\section*{Optimum first segment of a selectively precharged matchline, inferred from search energies}

\subsection*{Model}

A binary content-addressable word stores $W$ bits and compares them with a search key. A cell whose bit differs from the key bit connects the matchline to ground, so a precharged line stays high if and only if all its cells match. Selective precharge cuts the line into a first segment of $k$ cells and a second of $W-k$ cells. The results hold under these premises.

\begin{enumerate}
\item Each cell adds the same capacitance $c$ to its segment.
\item Both segments are at ground when a search begins, whatever the previous outcome. A segment is precharged to the supply voltage $V$ with its pull-down paths off.
\item The first segment is precharged in every search. The second is precharged if and only if all $k$ bits of the first match.
\item Search lines, clock and sense latches together take a mean energy $B$ per word and search, independent of $k$. The case $k=W$ is an undivided line with the same $B$.
\item Each bit position matches with probability $p$, $0<p<1$, independently of the others. Random data means $p=1/2$.
\end{enumerate}

Charging a capacitance $C$ from $0$ to $V$ draws the charge $CV$ from the supply, which delivers the energy $CV^2$. Each precharged cell therefore costs $\varepsilon=cV^2$. The first segment matches with probability $p^k$, so the mean energy per word and search is
\begin{equation}
E(k)=B+\varepsilon f(k,p),\qquad f(k,p)=k+(W-k)\,p^k .
\label{eq:model}
\end{equation}
Here $f$ is the mean number of precharged cells.

\subsection*{Problem}

Six test words with $W=64$ differ in $k$ and share $c$, $B$ and $p$. They run at $V=0.80$ V. The readings $E_k$ of their mean search energy are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lcccccc}
\hline
$k$ & 2 & 4 & 8 & 16 & 32 & 64 \\
$E_k$ (fJ) & 12.8 & 8.9 & 8.8 & 11.0 & 16.4 & 26.4 \\
\hline
\end{tabular}
\end{center}

The readings have independent Gaussian errors of standard deviation $\sigma=0.2$ fJ, rounding included. In addition, the gain of the meter, common to all readings, has a relative standard error $\sigma_\gamma=2\,\%$, and the supply voltage has a standard error $\sigma_V=0.01$ V. Errors are propagated to first order, and $\pm$ denotes one standard error.

Find $B$, $c$ and $p$ with their errors. Decide whether the searched data are random. Find the best first segment for these data and for random data.

\subsection*{Optimum at known $p$}

Since $\varepsilon>0$, minimising $E$ means minimising $f$; the optimum depends on $W$ and $p$ and on neither $B$ nor $c$. Treat $k$ as real and put $\lambda=\ln(1/p)>0$. Then
\begin{equation}
\frac{\partial f}{\partial k}=1-p^k\,[1+(W-k)\lambda],\qquad
\frac{\partial^2 f}{\partial k^2}=\lambda p^k\,[2+(W-k)\lambda].
\end{equation}
The second derivative is positive on $0\le k\le W$. The first is $-W\lambda<0$ at $k=0$ and $1-p^W>0$ at $k=W$. Hence there is one minimum $k^*$, fixed by
\begin{equation}
p^{-k^*}=1+(W-k^*)\lambda .
\label{eq:opt}
\end{equation}
Call the common value of the two sides $u$. Then $\lambda k^*=\lambda W+1-u$ and $u=e^{\lambda k^*}$, so $ue^u=e^{1+\lambda W}$. With $\mathcal{L}$ the principal branch of the Lambert function, the inverse of $u\mapsto ue^u$,
\begin{equation}
u=\mathcal{L}\!\left(e^{1+\lambda W}\right),\qquad k^*=\frac{\ln u}{\lambda}.
\label{eq:lambert}
\end{equation}
For random data $f=k+(W-k)2^{-k}$, and \eqref{eq:opt} becomes
\begin{equation}
2^{k^*}=1+(W-k^*)\ln 2 .
\label{eq:random}
\end{equation}
At $W=64$ its root is $k^*=5.38$.

A segment holds a whole number of cells. Moving one cell into the first segment changes $f$ by
\begin{equation}
f(k+1,p)-f(k,p)=1-h_k(p),\qquad h_k(p)=p^k\,[W-k-(W-k-1)p].
\label{eq:step}
\end{equation}
By convexity this difference increases with $k$. An integer $n$ is therefore optimal if and only if $h_{n-1}\ge 1\ge h_n$. For $k\ge1$ we have $h_k(0)=0$, $h_k(1)=1$ and
\begin{equation}
h_k'(p)=p^{k-1}\,[k(W-k)-(k+1)(W-k-1)p].
\label{eq:hprime}
\end{equation}
If $2k+1<W$, the bracket changes sign once inside $0<p<1$. Then $h_k$ rises to a maximum above $1$ and falls back to $1$, so it crosses $1$ at a single interior point $p_k$. The integer optimum is $n$ in the window
\begin{equation}
p_{n-1}\le p\le p_n .
\label{eq:window}
\end{equation}
Solving $h_k(p_k)=1$ at $W=64$ gives
\begin{equation}
p_4=0.4085,\quad p_5=0.5081,\quad p_6=0.5865,\quad p_7=0.6488.
\end{equation}
Random data fall between $p_4$ and $p_5$. Their best first segment has $n=5$ cells, and on average 6.84 of the 64 cells are precharged. For the test words, the task is to place $p$ in one of the windows \eqref{eq:window}.

\subsection*{Inversion from three readings}

Subtracting from the undivided line removes $B$. By \eqref{eq:model} the saving is
\begin{equation}
D_k=E(W)-E(k)=\varepsilon\,(W-k)(1-p^k).
\end{equation}
The ratio of two savings removes $\varepsilon$. Take the lengths $k$ and $2k<W$, put $x=p^k$, and use $1-x^2=(1-x)(1+x)$:
\begin{equation}
x=\frac{W-k}{W-2k}\,\frac{D_{2k}}{D_k}-1,\qquad
\varepsilon=\frac{D_k}{(W-k)(1-x)},\qquad
B=E(W)-\varepsilon W .
\label{eq:three}
\end{equation}
For $D_k>0$ and $0<x<1$ this determines the three parameters uniquely, with $p=x^{1/k}$.

With $k=2$ the readings give $D_2=13.6$ fJ, $D_4=17.5$ fJ and $x=0.330$. Hence $p=0.574$, $\varepsilon=0.327$ fJ and $B=5.46$ fJ.

The reading $E_W$ enters both savings, so their errors are correlated. Differentiate $\ln(1+x)$ with respect to the three independent readings:
\begin{equation}
\frac{\delta x}{1+x}=\frac{\delta E_k}{D_k}-\frac{\delta E_{2k}}{D_{2k}}
+\left(\frac{1}{D_{2k}}-\frac{1}{D_k}\right)\delta E_W .
\end{equation}
Independent contributions add in variance, and $\delta p/p=\delta x/(kx)$. Thus
\begin{equation}
\sigma_p=\sigma\,\frac{p\,(1+x)}{kx}
\left[\frac{1}{D_k^2}+\frac{1}{D_{2k}^2}+\left(\frac{1}{D_{2k}}-\frac{1}{D_k}\right)^{2}\right]^{1/2}=0.022.
\label{eq:sp3}
\end{equation}
The estimate lies 0.56 standard errors below $p_6$. These three readings therefore leave the choice between $n=6$ and $n=7$ open.

\subsection*{Inversion from all readings}

For independent Gaussian errors of equal size, maximum likelihood means minimising
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_k\,(E_k-B-\varepsilon f_k)^2,\qquad f_k=f(k,p).
\end{equation}
Sums run over the six words. A bar denotes the mean over them, and $S_{ab}=\sum_k(a_k-\bar a)(b_k-\bar b)$. At fixed $p$ the problem is a straight-line fit of $E_k$ against $f_k$, with solution
\begin{equation}
\varepsilon=\frac{S_{fE}}{S_{ff}},\qquad B=\bar E-\varepsilon\bar f,\qquad
\chi^2(p)=\frac{1}{\sigma^2}\left(S_{EE}-\frac{S_{fE}^2}{S_{ff}}\right).
\label{eq:profile}
\end{equation}
One variable remains. Numerical minimisation of $\chi^2(p)$ gives
\begin{equation}
p=0.5535,\qquad \varepsilon=0.3201\ \mathrm{fJ},\qquad B=5.987\ \mathrm{fJ}.
\end{equation}
The minimum is $\chi^2=2.32$. Six readings and three parameters leave three degrees of freedom, for which a larger $\chi^2$ has probability 0.51. The readings are consistent with \eqref{eq:model}.

\subsection*{Errors of the parameters}

Collect the parameters in $\theta=(B,\varepsilon,p)^{T}$. A small change $\delta\theta$ changes the model energies by $J\,\delta\theta$, where the row of $J$ belonging to word $k$ is
\begin{equation}
(1,\ f_k,\ \varepsilon g_k),\qquad g_k=\frac{\partial f}{\partial p}=k(W-k)\,p^{k-1}.
\label{eq:row}
\end{equation}
Evaluate $J$ at the fitted parameters. Reading errors $\delta E$ shift the fit by the $\delta\theta$ that minimises $|\delta E-J\,\delta\theta|^2$:
\begin{equation}
J^{T}(\delta E-J\,\delta\theta)=0,\qquad \delta\theta=(J^{T}J)^{-1}J^{T}\delta E .
\label{eq:normal}
\end{equation}
The covariance matrix of $\delta E$ is $\sigma^2$ times the identity, so that of the parameters is
\begin{equation}
\Sigma=\sigma^2\,(J^{T}J)^{-1}.
\label{eq:cov}
\end{equation}
Its diagonal gives $\sigma_B=0.17$ fJ, $\sigma_\varepsilon=0.0046$ fJ and $\sigma_p=0.0103$. The correlation coefficients are $\rho_{B\varepsilon}=-0.80$, $\rho_{Bp}=-0.61$ and $\rho_{\varepsilon p}=0.35$.

To see which readings fix $p$, remove from $g$ its parts along the constant and along $f$:
\begin{equation}
g_k^{\perp}=g_k-\bar g-\frac{S_{fg}}{S_{ff}}\,(f_k-\bar f),\qquad
G=\sum_k (g_k^{\perp})^2=S_{gg}-\frac{S_{fg}^2}{S_{ff}} .
\end{equation}
The vector $g^\perp$ is a combination of the columns of $J$, so by \eqref{eq:normal} it is orthogonal to $\delta E-J\,\delta\theta$. It is also orthogonal to the first two columns, and $\sum_k g_k^\perp g_k=G$. Hence $\delta B$ and $\delta\varepsilon$ drop out:
\begin{equation}
\delta p=\sum_k w_k\,\delta E_k,\qquad w_k=\frac{g_k^{\perp}}{\varepsilon G},\qquad
\sigma_p=\frac{\sigma}{\varepsilon\sqrt{G}} .
\label{eq:weights}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & fitted $E$ (fJ) & reading minus fit (fJ) & $w_k$ (fJ$^{-1}$) \\
\hline
2 & $12.71$ & $0.09$ & $0.0403$ \\
4 & $9.07$ & $-0.17$ & $0.0118$ \\
8 & $8.71$ & $0.09$ & $-0.0173$ \\
16 & $11.11$ & $-0.11$ & $-0.0203$ \\
32 & $16.23$ & $0.17$ & $-0.0138$ \\
64 & $26.47$ & $-0.07$ & $-0.0007$ \\
\hline
\end{tabular}
\end{center}

Word $k$ supplies the fraction $w_k^2\sigma^2/\sigma_p^2$ of the variance of $p$. For $k=2$ this is 61\,\%, more than for the other five together. The full fit reduces the error \eqref{eq:sp3} by a factor of 2.1.

\subsection*{Calibration errors}

Let every reading be replaced by $(1+\gamma)E_k+E_{\mathrm{off}}$, with a gain error $\gamma$ and a common offset. The offset cancels in $S_{fE}$ and $S_{EE}$, and the gain multiplies $\chi^2(p)$ in \eqref{eq:profile} by $(1+\gamma)^2$. The position of the minimum is unchanged. Neither error reaches $p$, $k^*$ or $n$.

The gain does multiply $\varepsilon$ and $B$, and the offset adds to $B$. The errors quoted here for energies are the statistical ones from \eqref{eq:cov}. For $c=\varepsilon/V^2$, the statistical, gain and voltage errors are taken as independent:
\begin{equation}
\left(\frac{\sigma_c}{c}\right)^2=\left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2+\sigma_\gamma^2+\left(\frac{2\sigma_V}{V}\right)^2 .
\end{equation}
The three relative errors are 1.4\,\%, 2.0\,\% and 2.5\,\%. The result is $c=(0.500\pm0.018)$ fF per cell.

\subsection*{Are the data random?}

The fitted $p$ exceeds $1/2$ by 5.2 standard errors. Holding $p=1/2$ in \eqref{eq:profile} raises $\chi^2$ to 25.7, with four degrees of freedom. Random data are rejected.

Suppose further that stored bits and key bits are independent and that each equals $1$ with the same probability $1/2+b$. Then
\begin{equation}
p=\left(\tfrac12+b\right)^2+\left(\tfrac12-b\right)^2=\tfrac12+2b^2,\qquad
\sigma_b=\frac{\sigma_p}{4|b|}.
\end{equation}
This gives $|b|=0.164\pm0.016$. The energies depend on $b$ through $b^2$, so they cannot tell an excess of ones from an excess of zeros.

\subsection*{The inferred optimum and its error}

Write \eqref{eq:opt} as $\lambda k^*-\ln[1+(W-k^*)\lambda]=0$ and differentiate:
\begin{equation}
\lambda\left(1+\frac1u\right)dk^*+\left(k^*-\frac{W-k^*}{u}\right)d\lambda=0 .
\end{equation}
With $d\lambda=-dp/p$,
\begin{equation}
\frac{dk^*}{dp}=\frac{k^*u-(W-k^*)}{p\,\lambda\,(u+1)},\qquad
\sigma_{k^*}=\left|\frac{dk^*}{dp}\right|\sigma_p .
\end{equation}
At the fitted $p$, \eqref{eq:lambert} gives $u=35.3$, and the slope is $dk^*/dp=13.0$. Therefore
\begin{equation}
k^*=6.03\pm0.13.
\end{equation}
The fitted $p$ lies 4.4 standard errors above $p_5$ and 3.2 below $p_6$. By \eqref{eq:window} the best first segment has $n=6$ cells, with a margin of more than three standard errors on either side.

Any derived quantity $Y(\theta)$ has $\delta Y=a^{T}\delta\theta$, where $a$ is its gradient, and so
\begin{equation}
\sigma_Y^2=a^{T}\Sigma\,a .
\end{equation}
For $Y=E(6)$ the gradient is the row \eqref{eq:row} at $k=6$, which gives $E(6)=(8.44\pm0.12)$ fJ. This is 32\,\% of the fitted energy of the undivided line.

Using the random-data choice of five cells on the present data costs, by \eqref{eq:step},
\begin{equation}
Y=E(5)-E(6)=\varepsilon\,[h_5(p)-1],\qquad a=\bigl(0,\ h_5-1,\ \varepsilon h_5'\bigr)^{T}.
\end{equation}
With \eqref{eq:hprime}, $Y=(0.127\pm0.032)$ fJ. The difference of two direct readings at $k=5$ and $k=6$ would have the error $\sqrt2\,\sigma=0.28$ fJ, larger than $Y$ itself. The fit thus ranks two designs that one reading of each would not separate.

Finally, let the same circuit search random data, with $B$ and $\varepsilon$ unchanged. Then $p=1/2$ is given, the optimum follows from \eqref{eq:random} and \eqref{eq:window} without any fitted parameter, and the gradient of its energy is $a=(1,\,f(5,1/2),\,0)^{T}$. The best first segment has 5 cells and the predicted energy is $(8.18\pm0.15)$ fJ per word and search.

The length $k$ of the first segment runs along the logarithmic axis of the figure, which shows the six readings and $E(k)$ for the fitted $p=0.5535$ and for $p=1/2$, both with $W=64$, $B=5.99$ fJ and $\varepsilon=0.3201$ fJ. The fitted curve has a shallow minimum at $k^*=6.03$, between the readings at $k=4$ and $k=8$, and random data lower it and move it to $k^*=5.38$. For long first segments the second is almost never precharged, so both curves merge into $B+\varepsilon k$ and no longer depend on $p$.

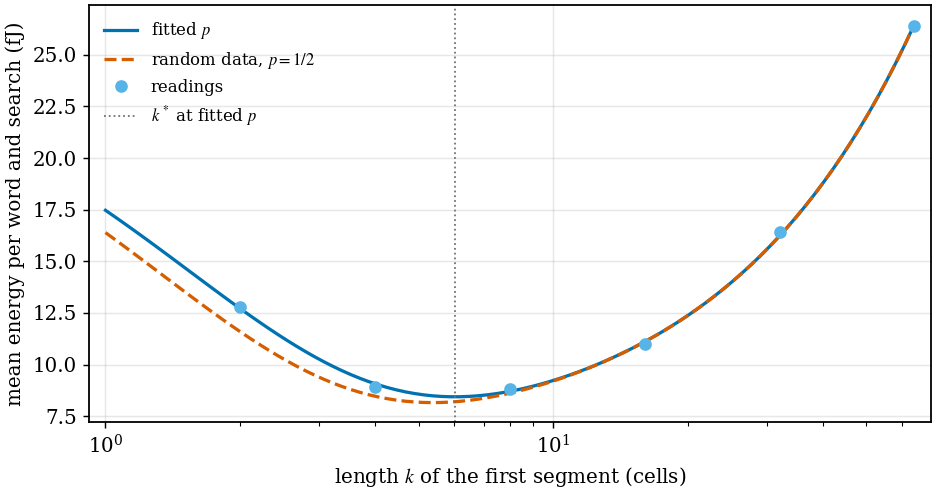

